# How the liner setting enters a line-resistance model

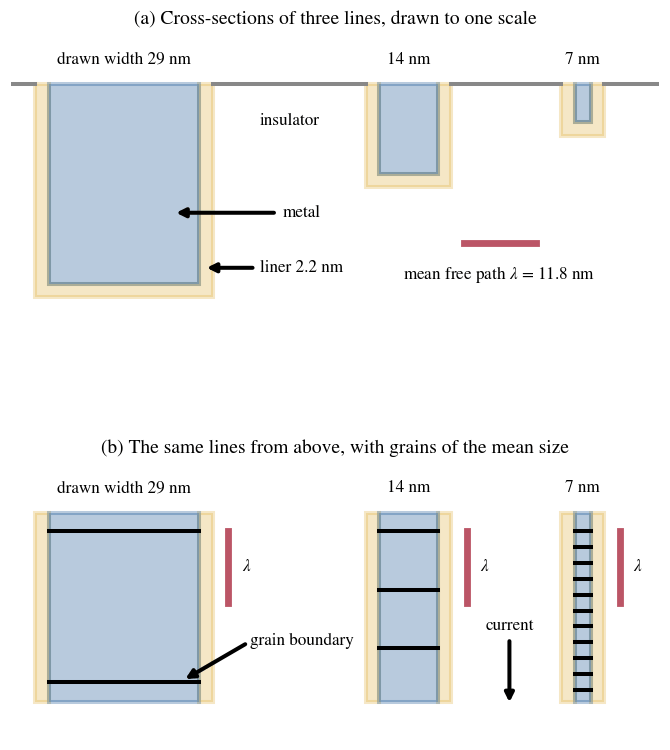

The model treats metal lines with parameters close to those of molybdenum. Its grain-boundary term depends on

$$\alpha=\frac{\lambda}{D}\,\frac{R}{1-R},\qquad D=c\,w_m,$$

where $\lambda$ is the mean free path, $D$ the mean grain size, $R=0.19$ the boundary reflection coefficient and $w_m$ the metal width. Here $c=1$, so in panel (b) the black boundaries lie one metal width apart.

In the 7 nm line, count the grain lengths that fit alongside the red bar. That count is $\lambda/D$; multiplied by $R/(1-R)=0.235$, it puts $\alpha$ just above 1.

Each setting leaves its own mark. Halving $c$ doubles the density of boundaries and leaves panel (a) unchanged. Raising $R$ moves no line, but makes each boundary count for more. The liner thickness $t$ changes both panels: it narrows the metal and, through $D=c\,w_m$, crowds the boundaries.

Setting $t=0$ at 7 nm lowers the effective resistivity, referred to the full drawn area, from 105 to 16.4 µΩ cm, a factor of 6.4. The liner is taken as non-conducting, so recovered area supplies a factor of 3.6. The remaining 1.8 comes from weaker boundary and surface scattering in the wider metal.

Time and hardware: the calculation behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
